Critical gradient in an intermixed Ni–Si layer: margin comments

On "polymorphic". Model the Ni–Si mixture left after a selective metal etch as a layer of thickness L whose nickel fraction c varies linearly over a span Δc. Then c = c₀ + Gx, with G = Δc/L and x measured from the midplane. A silicide nucleus changes the structure and leaves this profile frozen. It gains free energy g − (a/2)(c − c₀)² per volume and costs s per interface area; g, a and s are positive constants. Strain is omitted, and nuclei are spheres wholly inside the layer.

On the work of formation. Over a sphere of radius R centred at x₀, the mean of x² is x₀² + R²/5. The cheapest centre is therefore x₀ = 0, where the work is

W(R) = 4πsR² − (4π/3)gR³ + (2π/15)aG²R⁵.

The critical nucleus is the local maximum of W. For G = 0 it has radius R₀ = 2s/g and barrier W₀ = 16πs³/(3g²).

On "no critical nucleus". Write dW/dR = 4πR f(R), with

f(R) = 2s − gR + aG²R³/6.

This convex function is lowest at R_m = √(2g/a)/G, where f = 2s − 2gR_m/3. If R_m > 3s/g, it has two positive roots, a maximum and a minimum of W. If R_m < 3s/g, W rises monotonically. Hence no critical nucleus exists for

G² > G_c² = 2g³/(9as²),

and nucleation requires

L > L_c = Δc/G_c = 3sΔc √(a/(2g³)).

On the threshold itself. Maximum and minimum merge at R = 3s/g = 3R₀/2, where W = 27W₀/20: the barrier stays finite until it disappears. The merging sphere fits inside the layer if 3R₀ ≤ L_c.

On the data. These values, made for the exercise, stand for a simulation of the layer and carry independent standard errors.

Uniform mixture at c₀: W₀ = 1.50 ± 0.06 eV and R₀ = 0.60 ± 0.03 nm.
Graded layers: for Δc = 0.50 ± 0.02, the critical nucleus disappears at L_c = 3.0 ± 0.1 nm.

Find s, g and a. The fit condition is met, since 3R₀ = 1.8 nm.

On the inversion. The threshold fixes the single combination as²/g³; the uniform mixture separates the factors:

s = 3W₀/(4πR₀²) = 0.16 J/m²,
g = 3W₀/(2πR₀³) = 5.3 × 10⁸ J/m³,
a = 4W₀L_c²/(3πR₀⁵Δc²) = 4.7 × 10¹⁰ J/m³.

These are parameters of the model layer.

On the errors. To first order,

δln s = δln W₀ − 2 δln R₀,
δln g = δln W₀ − 3 δln R₀,
δln a = δln W₀ − 5 δln R₀ + 2 δln L_c − 2 δln Δc.

Independent terms add in quadrature, giving 11% for s, 16% for g and 27% for a. The radius supplies 83% of the variance of ln a.

On reusing the parameters. A second layer has the same g, a and s, with span Δc′ = 0.40 and thickness 2.0 nm, both taken as error-free. Its threshold is L_c′ = 2.4 nm, again above 3R₀, and

δln L_c′ = δln s + (1/2) δln a − (3/2) δln g = δln L_c − δln Δc.

The errors of W₀ and R₀ cancel, leaving 5.2%; treating s, g and a as independent would wrongly give 29%. The second layer lies 3.2 standard errors below its threshold, so the model predicts that it holds no spherical critical nucleus.

The work of formation W is plotted against R, with the s, g and a found above, for the uniform mixture and for layers of span Δc′ = 0.40 and thickness 3.0, 2.4 and 2.0 nm. As the gradient steepens, the maximum moves up and outward from W₀ at R₀, until at L_c′ it flattens into an inflection of height 27W₀/20 at 3R₀/2. In the second layer, the thinnest, W rises for every sphere that fits.

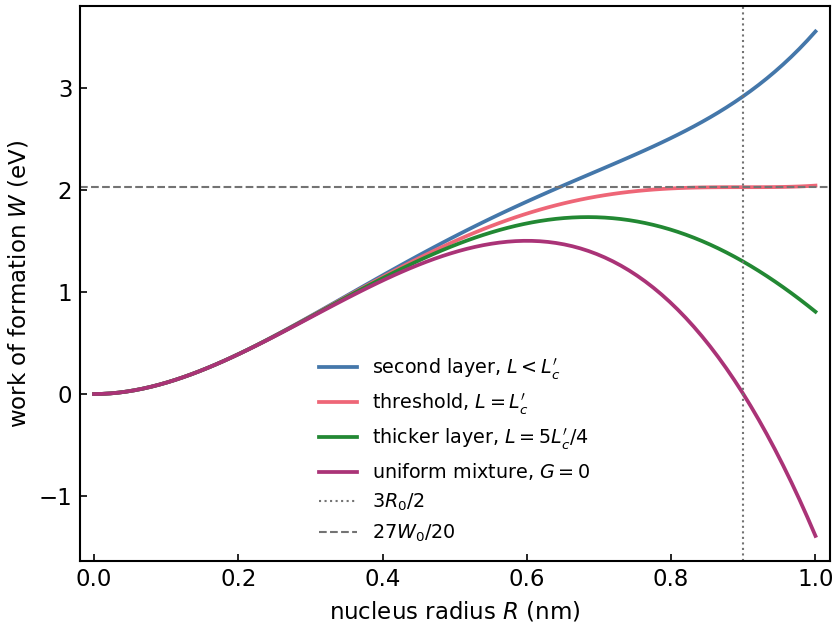

